## Appendix: Uniqueness in linear elasticity, and a ring that is stressed without loads

### Premises and test case

Strains are small, and $\sigma_{ij}=C_{ijkl}\,\varepsilon_{kl}$ with $C_{ijkl}=C_{jikl}=C_{klij}$. The body is bounded and connected, and its fields are smooth enough for the divergence theorem. Tension is positive, and $\mathbf t=\boldsymbol\sigma\mathbf n$ is the traction for the outward normal $\mathbf n$. The stiffness is positive definite on symmetric strains: $\boldsymbol\varepsilon:C:\boldsymbol\varepsilon>0$ unless $\boldsymbol\varepsilon=0$.

For an isotropic solid with shear modulus $G$, Poisson ratio $\nu$ and bulk modulus $K$,

$$\tfrac12\,\boldsymbol\varepsilon:C:\boldsymbol\varepsilon=\tfrac12K(\operatorname{tr}\boldsymbol\varepsilon)^2+G\,\mathbf e:\mathbf e,\qquad K=\frac{2G(1+\nu)}{3(1-2\nu)},$$

where $\mathbf e$ is the strain deviator. The trace and the deviator vary independently, so positive definiteness is equivalent to $G>0$ and $K>0$, that is, to $G>0$ and $-1<\nu<\tfrac12$.

The test case is a gold contact ring, modelled as isotropic, with assumed inner radius $a=$ 500 nm and outer radius $b=$ 1000 nm. Before assembly the ring is unstressed and lacks a sector of small angle $\alpha$, assumed to be 0.01 rad. The two faces of the gap are pulled together and joined without radial offset. Afterwards the cylindrical walls are free of traction, there is no body force, and frictionless flat plates hold $u_z=0$ at both ends. The hoop stress $\sigma_{\theta\theta}(a)$ at the inner wall is sought.

### Wrong attempt: its answer is false

> **W1.** The strain in the joined ring is smooth and satisfies the local compatibility equations. Hence it derives from a single-valued displacement $\mathbf u$ in the ring.
>
> **W2.** With no body force, the divergence theorem gives
> $$\int\boldsymbol\sigma:\boldsymbol\varepsilon\,dV=\oint\mathbf t\cdot\mathbf u\,dS=0,$$
> since $\mathbf t=0$ on the walls, while $u_z=0$ and the tangential traction vanishes at the ends.
>
> **W3.** Positive definiteness then gives $\boldsymbol\varepsilon=0$, so $\sigma_{\theta\theta}(a)=0$. **(Wrong.)**

### The symptom

Cut the ring along the joint, $\theta=0$. The cut ring is connected, so zero strain makes its displacement a single rigid one, $\mathbf u=\mathbf c+\boldsymbol\omega\times\mathbf x$. This takes equal values on the two faces of the cut. Closing the gap, however, requires

$$[u_\theta]=u_\theta(2\pi)-u_\theta(0)=\alpha r,$$

which is 5.00 nm at the inner wall. The answer of W3 leaves the gap open.

### The faulty line

The faulty line is W1. Local compatibility yields a single-valued displacement on the simply connected cut ring, but not necessarily on the whole ring, which is not simply connected. W2 relies on the single-valued displacement of W1. Without it, the divergence theorem must be applied to the cut ring and include both faces of the cut, whose outward normals are opposite. For a ring of height $h$,

$$\int\boldsymbol\sigma:\boldsymbol\varepsilon\,dV=h\int_a^b\sigma_{\theta\theta}\,\alpha r\,dr .$$

The right-hand side is not zero by virtue of the boundary conditions, so W3 does not follow.

### The mended theorems

Let cuts make the body simply connected, and let the displacement jump across each cut be prescribed. A jump of zero expresses a single-valued displacement. Prescribe also the body force and, at each surface point, either the traction or the displacement component along each of three orthogonal directions.

**Statics (Kirchhoff).** Let bars denote the difference of two solutions. The prescribed jumps cancel, so $\bar{\mathbf u}$ is continuous across the cuts. The tractions on the two faces of a cut are opposite, so the cuts contribute nothing, and

$$\int\bar{\boldsymbol\varepsilon}:C:\bar{\boldsymbol\varepsilon}\,dV=\oint\bar{\mathbf t}\cdot\bar{\mathbf u}\,dS=0 .$$

Hence $\bar{\boldsymbol\varepsilon}=0$ and $\bar{\boldsymbol\sigma}=0$: strain and stress are unique. The displacement is unique up to an infinitesimal rigid displacement compatible with the prescribed components. Under pure traction conditions every such rigid displacement remains free. If all components are prescribed on a surface part of positive area, none remains.

**Dynamics (Neumann).** Let the density $\rho$ be positive, and prescribe the same data at all times together with the initial displacement and velocity. With $T=\tfrac12\int\rho\,|\dot{\bar{\mathbf u}}|^2dV$ and $U=\tfrac12\int\bar{\boldsymbol\varepsilon}:C:\bar{\boldsymbol\varepsilon}\,dV$, the equation of motion gives

$$\frac{d}{dt}(T+U)=\oint\bar{\mathbf t}\cdot\dot{\bar{\mathbf u}}\,dS=0 .$$

The sum starts at zero and neither term is negative, so $T=0$ at all times. Thus $\dot{\bar{\mathbf u}}=0$, and the zero initial difference gives $\bar{\mathbf u}=0$.

### The ring solved with its jump

The displacement $u_\theta=\alpha r\theta/2\pi$, $u_r=f(r)$, $u_z=0$ has the required jump. Its strains are single-valued:

$$\varepsilon_{rr}=f',\qquad \varepsilon_{\theta\theta}=\frac fr+\frac{\alpha}{2\pi},\qquad \varepsilon_{r\theta}=0 .$$

Hooke's law and the balance $\sigma_{rr}'+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$ give

$$f''+\frac{f'}r-\frac f{r^2}=\frac{1-2\nu}{1-\nu}\,\frac{\alpha}{2\pi r},$$

$$f=\frac{\alpha}{2\pi}\,\frac{1-2\nu}{2(1-\nu)}\,r\ln\frac rb+c_1r+\frac{c_2}{r}.$$

The conditions $\sigma_{rr}(a)=\sigma_{rr}(b)=0$ fix $c_1$ and $c_2$. With $L=\ln(b/a)$ and $P=G\alpha/[2\pi(1-\nu)]$,

$$\sigma_{rr}=P\left[\ln\frac rb+\frac{a^2L}{b^2-a^2}\left(\frac{b^2}{r^2}-1\right)\right],$$

$$\sigma_{\theta\theta}=P\left[1+\ln\frac rb-\frac{a^2L}{b^2-a^2}\left(\frac{b^2}{r^2}+1\right)\right].$$

At the walls this becomes

$$\sigma_{\theta\theta}(a)=P\left[1-\frac{2b^2L}{b^2-a^2}\right],\qquad \sigma_{\theta\theta}(b)=P\left[1-\frac{2a^2L}{b^2-a^2}\right].$$

By the mended static theorem, this is the unique stress for the prescribed jump. Half the cut integral is the stored energy, which per unit height is

$$\frac Uh=\frac{\alpha P}{2}\left[\frac{b^2-a^2}{4}-\frac{a^2b^2L^2}{b^2-a^2}\right].$$

### Size of the error for gold

The compiled room-temperature constants $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (listed by D. N. Blaschke) give $K=\tfrac13(C_{11}+2C_{12})=$ 173 GPa. The isotropic model takes this $K$ and an assumed $\nu=$ 0.44. Then $G=\frac{3(1-2\nu)}{2(1+\nu)}\,K=$ 21.6 GPa, and $K/G=$ 8.00.

The wrong attempt gives zero for every quantity in the table.

| Quantity in the model ring | Mended result |
|---|---:|
| $\sigma_{\theta\theta}(a)$ (MPa) | −52.1 |
| $\sigma_{\theta\theta}(b)$ (MPa) | 33.0 |
| $\varepsilon_{\theta\theta}(a)$ | −6.75 × 10⁻⁴ |
| $U/h$ (eV/nm) | 52.4 |

The inner wall is compressed and the outer wall is stretched. The wrong attempt misses the whole of both stresses.

Solving the ring with its prescribed jump gives the hoop stress $\sigma_{\theta\theta}(r)$ across the whole wall, plotted here for the gold model with $\nu=$ 0.44, $\alpha=$ 0.01 rad, $a=$ 500 nm and $b=$ 1000 nm. The stress rises steadily from compression at the inner wall to tension at the outer wall and meets the zero line of W3 at only one radius.

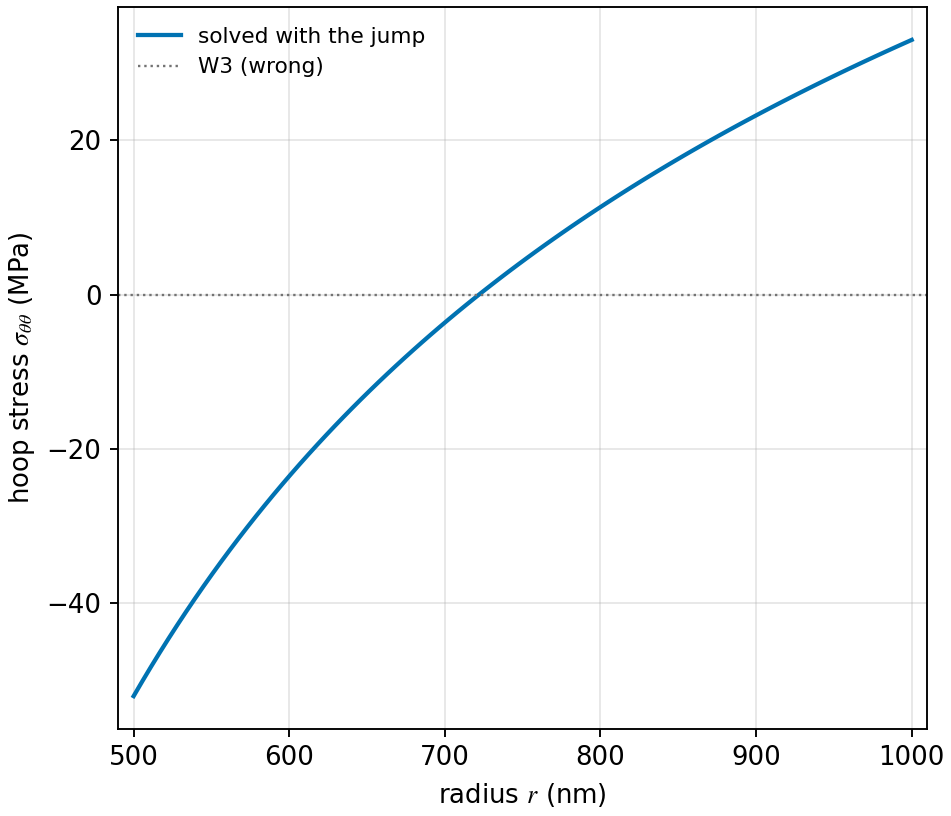

The nearly incompressible limit separates the error in stress from the error in strain. Expressed through $K$,

$$P=\frac{3(1-2\nu)}{4\pi(1-\nu^2)}\,\alpha K,$$

so at fixed $K$ the missing stress tends to zero as $\nu\to\tfrac12$. At fixed $G$ it does not, because $P\to G\alpha/\pi$. At the inner wall $\sigma_{rr}=0$, and Hooke's law in plane strain gives

$$\varepsilon_{\theta\theta}(a)=\frac{1-\nu}{2G}\,\sigma_{\theta\theta}(a)=\frac{\alpha}{4\pi}\left[1-\frac{2b^2L}{b^2-a^2}\right].$$

This strain contains neither $K$ nor $\nu$. The error in the wall strain therefore keeps its full size as $\nu\to\tfrac12$, even where the error in stress fades.